\section*{Direct count of vibrational states: the error from rounding low wavenumbers}

\textbf{The attempt in Section~\ref{sec:wrong} is wrong.} It rounds the vibrational wavenumbers to a coarse grain and concludes that the rounding errors cancel. The later sections show how to detect the mistake, which line contains it, how to mend it and how large it is.

\section{Model and counting rule}

Energies are written as wavenumbers (energy divided by $hc$) and are measured from the zero-point level. We take a model of a nonlinear process-gas molecule with twelve atoms, the number in C$_4$F$_8$ or in benzene, so there are $s=3\cdot 12-6=30$ vibrational modes. Overall rotation is left out and the modes are independent harmonic oscillators. A state with quantum numbers $n_i=0,1,2,\dots$ has the energy
\begin{equation}
\varepsilon=\sum_{i=1}^{s} n_i\nu_i .
\label{eq:energy}
\end{equation}
We assume ten wavenumbers, each shared by three modes: 64, 113, 172, 251, 337, 473, 608, 776, 967 and 1239~cm$^{-1}$. All results belong to this model and to no real substance. We want the density of states at $E=20000$~cm$^{-1}$, using a fine grain $\delta_{\mathrm f}=1$~cm$^{-1}$ or a coarse grain $\delta_{\mathrm c}=10$~cm$^{-1}$. The subscripts f and c mark quantities computed on these two grains.

On a grain $\delta$ each wavenumber is replaced by a whole number of cells,
\begin{equation}
r_i=\left\lfloor \frac{\nu_i}{\delta}+\frac12\right\rfloor ,\qquad
\nu_i'=r_i\delta ,\qquad \Delta_i=\nu_i'-\nu_i ,
\label{eq:round}
\end{equation}
and we require $r_i\ge 1$. The target energy lies in cell $K=E/\delta$. Let $N(k)$ be the number of states with $\sum_i n_ir_i=k$. Multiplying one geometric series per mode gives the generating function
\begin{equation}
G(z)=\sum_{k=0}^{\infty}N(k)z^k=\prod_{i=1}^{s}\frac{1}{1-z^{r_i}},\qquad |z|<1 .
\label{eq:gen}
\end{equation}
If $G_j$ is the product of the first $j$ factors, then $(1-z^{r_j})G_j=G_{j-1}$. Comparing coefficients gives $N_j(k)=N_{j-1}(k)+N_j(k-r_j)$, with entries of negative index equal to zero. A single array therefore suffices. For each mode in turn, update
\begin{equation}
N(k)\leftarrow N(k)+N(k-r_j),\qquad k=r_j,\ r_j+1,\ \dots,\ K .
\label{eq:bs}
\end{equation}
This is the Beyer--Swinehart direct count. The index must ascend, because the last term has to contain mode $j$ already. The count takes at most $sK$ additions and is exact for the integers $r_i$.

The seed $(1,0,0,\dots)$ represents $G_0=1$ and yields the state counts $N(k)$. The seed $(1,1,1,\dots)$ represents an extra factor $1/(1-z)$ and yields the sums of states $W(k)=\sum_{l\le k}N(l)$. We define the density on the grain as $\rho_\delta(E)=N(K)/\delta$. As a check by hand, two modes with $r=2$ and $r=3$ give, for $k=0,\dots,8$, the array $(1,0,1,1,1,1,2,1,2)$ from the first seed and $(1,1,2,3,4,5,7,8,10)$ from the second.

\section{The wrong attempt}
\label{sec:wrong}

\textbf{Step 1.} Choose the coarse grain. The array then ends at $K=2000$ instead of $K=20000$, which cuts the bound on the number of additions by a factor of ten.

\textbf{Step 2.} Round the wavenumbers with Eq.~\eqref{eq:round}. In cm$^{-1}$ the result is:
\begin{center}
\begin{tabular}{l|rrrrrrrrrr}
$\nu$ & 64 & 113 & 172 & 251 & 337 & 473 & 608 & 776 & 967 & 1239 \\
$\nu'$ & 60 & 110 & 170 & 250 & 340 & 470 & 610 & 780 & 970 & 1240 \\
$\Delta$ & $-4$ & $-3$ & $-2$ & $-1$ & $3$ & $-3$ & $2$ & $4$ & $3$ & $1$
\end{tabular}
\end{center}

\textbf{Step 3.} Argue that each mode contributes its rounding error to the energy of a state, so that the states are displaced on average by
\begin{equation}
D=\sum_{i=1}^{s}\Delta_i \qquad\text{(wrong)}.
\label{eq:bad}
\end{equation}
The assumed wavenumbers were chosen so that the last row of the table adds to zero. Equation~\eqref{eq:bad} then gives $D=0$, and the attempt concludes that the coarse grain causes no systematic error.

\textbf{Step 4.} Take the count $N(K)$ for the rounded wavenumbers, divide by the grain and report the result as the density of the model:
\begin{equation}
\rho(E)=2.15 \times 10^{21}\ \text{states per cm}^{-1}\qquad\text{(wrong)}.
\label{eq:badresult}
\end{equation}

\section{The symptom}

\textbf{The answer depends on the grain.} The assumed wavenumbers are whole multiples of $\delta_{\mathrm f}$, so on the fine grain every $\Delta_i$ vanishes and the recursion counts the states of the model itself. The density is then
\begin{equation}
\rho_{\mathrm f}(E)=1.63 \times 10^{21}\ \text{states per cm}^{-1}.
\label{eq:good}
\end{equation}
The value in Eq.~\eqref{eq:badresult} is 1.32 times this, although Step 3 predicted agreement.

\textbf{The count has the wrong partition function.} This second check needs no fine count. Put $\beta=hc/k_{\mathrm B}T$. The vibrational partition function of the model and the mean occupation numbers are
\begin{equation}
q(\beta)=\prod_{i=1}^{s}\frac{1}{1-e^{-\beta\nu_i}},\qquad
\bar n_i=\frac{1}{e^{\beta\nu_i}-1}.
\label{eq:q}
\end{equation}
By Eq.~\eqref{eq:gen}, the Boltzmann sum over the counted states, continued to all $k$, is
\begin{equation}
q_\delta(\beta)=\sum_{k=0}^{\infty}N(k)e^{-\beta k\delta}
=\prod_{i=1}^{s}\frac{1}{1-e^{-\beta\nu_i'}} .
\label{eq:qgrain}
\end{equation}
To probe the states around $E$, fix $\beta$ by
\begin{equation}
\sum_{i=1}^{s}\nu_i\bar n_i=E .
\label{eq:beta}
\end{equation}
The left side falls monotonically from infinity to zero as $\beta$ grows, so there is one root. It is $1/\beta=881$~cm$^{-1}$, or $T=1267$~K, and we use it from here on. At this temperature $q_{\mathrm c}/q=1.32$. No division by a cell width enters this comparison, so the mismatch lies in the positions of the levels.

\section{The faulty line}

The faulty line is Eq.~\eqref{eq:bad}. The recursion counts correctly, but it counts the states of a molecule with wavenumbers $\nu_i'$. Subtracting Eq.~\eqref{eq:energy} from the same expression with $\nu_i'$ gives the displacement of a state,
\begin{equation}
\varepsilon'-\varepsilon=\sum_{i=1}^{s}n_i\Delta_i .
\label{eq:shift}
\end{equation}
The rounding error enters once per \emph{quantum}, whereas Eq.~\eqref{eq:bad} counts it once per \emph{mode}. For example, the state with ten quanta in one of the lowest modes and none elsewhere lies at 640~cm$^{-1}$, but is stored at 600~cm$^{-1}$, four coarse cells too low.

The canonical average of Eq.~\eqref{eq:shift} replaces the faulty line:
\begin{equation}
D=\sum_{i=1}^{s}\bar n_i\Delta_i .
\label{eq:D}
\end{equation}
Each of the lowest modes holds $\bar n=13.3$ quanta and each of the highest holds $\bar n=0.324$. With such unequal weights the errors no longer cancel, and $D=-235$~cm$^{-1}$.

\section{The mended derivation}

\subsection{From displaced levels to the density}

The canonical probability of cell $K$ is $P=N(K)e^{-\beta E}/q_\delta$. Solving for $N(K)$ on each grain and using $q_{\mathrm f}=q$ gives
\begin{equation}
\rho_\delta(E)=q_\delta\,e^{\beta E}\,\frac{P}{\delta},\qquad
\frac{\rho_{\mathrm c}}{\rho_{\mathrm f}}
=\frac{q_{\mathrm c}}{q}\cdot
\frac{P_{\mathrm c}/\delta_{\mathrm c}}{P_{\mathrm f}/\delta_{\mathrm f}} .
\label{eq:factor}
\end{equation}
To obtain $P$, set $z=e^{-\beta\delta+\mathrm i\theta}$ in Eq.~\eqref{eq:gen} and write $G(z)/q_\delta=Ae^{\mathrm i\Phi}$. Then $P$ is the $K$th Fourier coefficient of this function. Since $A$ is even in $\theta$ and $\Phi$ is odd,
\begin{equation}
P=\frac1\pi\int_0^{\pi}A(\theta)\cos\bigl[\Phi(\theta)-K\theta\bigr]\,\mathrm d\theta ,
\label{eq:inv}
\end{equation}
where the moduli and arguments of the separate factors give
\begin{equation}
A=\prod_{i=1}^{s}\left[1+\frac{\sin^2(r_i\theta/2)}{\sinh^2(\beta\delta r_i/2)}\right]^{-1/2},\qquad
\Phi=\sum_{i=1}^{s}\arctan\frac{\sin r_i\theta}{e^{\beta\delta r_i}-\cos r_i\theta}.
\label{eq:ampl}
\end{equation}
Equations~\eqref{eq:factor} and \eqref{eq:inv} express the same coefficient $N(K)$ that the recursion builds. They give $W(K)$ when one more factor, with $r=1$, is included in $q_\delta$, $A$ and $\Phi$. The densities and sums quoted for the model are evaluated in this way, with the integral taken over the peak at $\theta=0$ up to $\theta=2\beta\delta$ and the remaining arc dropped. Doubling this limit changes the two densities by less than one part in $10^6$.

The first factor of the ratio in Eq.~\eqref{eq:factor} has a closed form. Because $\partial\ln q/\partial\nu_i=-\beta\bar n_i$, its expansion in the rounding errors begins with the mean displacement of Eq.~\eqref{eq:D}:
\begin{equation}
\ln\frac{q_{\mathrm c}}{q}
=\sum_{i=1}^{s}\ln\frac{1-e^{-\beta\nu_i}}{1-e^{-\beta\nu_i'}}
=-\beta D+O(\Delta^2),
\label{eq:lnq}
\end{equation}
\begin{equation}
-\beta D=-\sum_{i=1}^{s}\frac{\beta\nu_i}{e^{\beta\nu_i}-1}\,\frac{\Delta_i}{\nu_i}.
\label{eq:weights}
\end{equation}
The weight $\beta\nu_i/(e^{\beta\nu_i}-1)$ lies between 0 and 1 and tends to 1 as $\beta\nu_i\to0$. A mode with $\beta\nu_i\ll1$ thus passes its whole \emph{relative} error $\Delta_i/\nu_i$ to $\ln q$, with the sign reversed. The logarithms add, so the error factors of all thirty modes multiply. Raising the temperature does not remove the mismatch, since
\begin{equation}
\lim_{\beta\to0}\frac{q_{\mathrm c}}{q}=\prod_{i=1}^{s}\frac{\nu_i}{\nu_i'}=1.319.
\label{eq:classical}
\end{equation}

\subsection{First repair: choose the grain from the low wavenumbers}

The weight in Eq.~\eqref{eq:weights} equals $-\partial\ln q/\partial\ln\nu_i$. Integrating it from $\nu_i$ to $\nu_i'$ for each mode, and using $|\Delta_i|\le\delta/2$, gives a bound for any grain and temperature:
\begin{equation}
\left|\ln\frac{q_\delta}{q}\right|\le\sum_{i=1}^{s}\left|\ln\frac{\nu_i'}{\nu_i}\right|
\le\frac{\delta}{2}\sum_{i=1}^{s}\frac{1}{\nu_i}+O(\delta^2).
\label{eq:bound}
\end{equation}
For a small relative error in $q$ it is therefore sufficient that the grain be small compared with $(\sum_i1/\nu_i)^{-1}$, which is 7.55~cm$^{-1}$ in the model. The energy $E$ does not appear in this condition. The leading term of the bound is 0.66 on the coarse grain and 0.066 on the fine grain. The fine count of the model has no rounding error at all because its grain divides every wavenumber; for other input, evaluate Eq.~\eqref{eq:lnq} before counting.

\subsection{Second repair: round the levels}

Suppose the energy is a sum over separable degrees of freedom. Let the $j$th have levels $e_n$, measured from its lowest level, with degeneracies $g_n$. Round each level separately, $R_n=\lfloor e_n/\delta+\frac12\rfloor$. Its factor in the generating function becomes $\sum_n g_nz^{R_n}$, and comparing coefficients gives the convolution
\begin{equation}
N_j(k)=\sum_{n:\,R_n\le k}g_n\,N_{j-1}(k-R_n).
\label{eq:sr}
\end{equation}
This is the Stein--Rabinovitch extension. The right side contains the old array alone, so keep a copy of it while filling the new one. A degree of freedom with $L$ levels in range costs at most $L(K+1)$ multiplications and additions. The two seeds keep their meanings. Equal spacing was not used, so separable anharmonic oscillators and rotors enter by the same rule.

For a harmonic mode, take $e_n=n\nu_i$ and $g_n=1$. Each level now moves by at most $\delta/2$ whatever its quantum number, and each state of the molecule by at most $s\delta/2$. Every Boltzmann factor changes by a factor between $e^{-\beta s\delta/2}$ and $e^{\beta s\delta/2}$, so the partition function $q_{\mathrm L}$ of the rounded levels obeys
\begin{equation}
\left|\ln\frac{q_{\mathrm L}}{q}\right|\le\frac{\beta s\delta}{2}.
\label{eq:srbound}
\end{equation}
On the coarse grain $10\nu_i/\delta_{\mathrm c}$ is a whole number, so the rounded levels $R_{n,i}$ of mode $i$ satisfy $R_{n+10,i}=R_{n,i}+10\nu_i/\delta_{\mathrm c}$. Summing in blocks of ten levels gives
\begin{equation}
q_{\mathrm L}=\prod_{i=1}^{s}
\frac{\sum_{n=0}^{9}e^{-\beta\delta_{\mathrm c}R_{n,i}}}{1-e^{-10\beta\nu_i}} .
\label{eq:qL}
\end{equation}

\section{Size of the error}

For the model at $E=20000$~cm$^{-1}$, rounding the wavenumbers has the following effect.
\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & Fine grain & Coarse grain & Coarse/fine \\
\hline
$\rho(E)$, states per cm$^{-1}$ & $1.63 \times 10^{21}$ & $2.15 \times 10^{21}$ & 1.316 \\
$W(K)$ & $1.44 \times 10^{24}$ & $1.91 \times 10^{24}$ & 1.323 \\
$q(\beta)$ & $2.66 \times 10^{15}$ & $3.50 \times 10^{15}$ & 1.316 \\
\hline
\end{tabular}
\end{center}
The wrong attempt overestimates the density by 32\,\%. The probability factor in Eq.~\eqref{eq:factor} is 1.0002, so the ratio of partition functions reproduces the ratio of densities to better than one part in a thousand. The first-order form of Eq.~\eqref{eq:lnq} gives $e^{-\beta D}=1.306$.

The next table splits the mean displacement and the logarithmic error among the modes.
\begin{center}
\begin{tabular}{lccc}
\hline
$\nu$ (cm$^{-1}$) & Modes & Part of $D$ (cm$^{-1}$) & Part of $\ln(q_{\mathrm c}/q)$ \\
\hline
64 & 3 & $-159.2$ & $0.187$ \\
113 & 3 & $-65.7$ & $0.076$ \\
172 & 3 & $-27.8$ & $0.032$ \\
251 to 1239 & 21 & $17.5$ & $-0.020$ \\
\hline
All & 30 & $-235.2$ & $0.275$ \\
\hline
\end{tabular}
\end{center}
The three lowest modes supply 68\,\% of the logarithmic error. The 21 highest modes together contribute with the opposite sign and offset less than a tenth of what the nine lowest contribute.

With rounded levels on the same coarse grain, Eq.~\eqref{eq:srbound} limits the magnitude of the logarithmic error to 0.170, which is below the 0.275 incurred by rounding the wavenumbers. Equation~\eqref{eq:qL} gives the actual ratio, $q_{\mathrm L}/q=0.993$. Rounding the levels thus reduces the error of the partition function from an excess of 32\,\% to a deficit of 0.66\,\% without lengthening the array.

The excess from rounding the wavenumbers persists at every energy in the figure, with $q_{\mathrm c}/q$ approaching the limit 1.319 of Eq.~\eqref{eq:classical} and the first-order form $e^{-\beta D}$ lying slightly below it, whereas the ratio $q_{\mathrm L}/q$ for rounded levels stays close to one. All three curves belong to the same grain $\delta_{\mathrm c}=10$~cm$^{-1}$, and $\beta$ is fixed anew at each $E$ by Eq.~\eqref{eq:beta}.

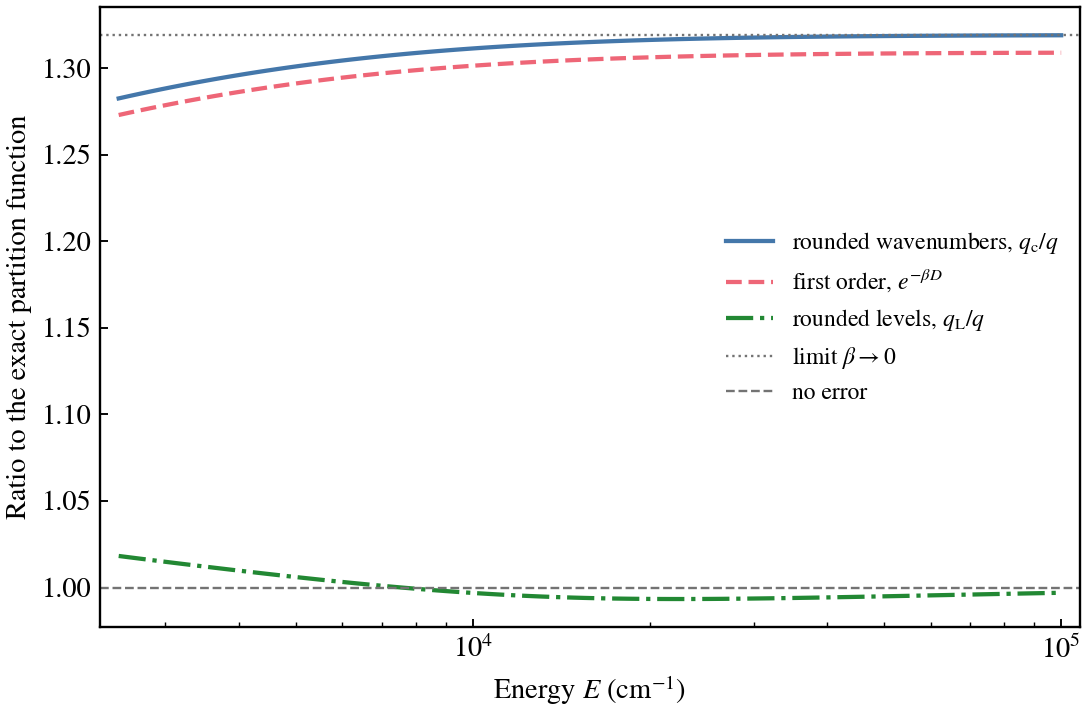

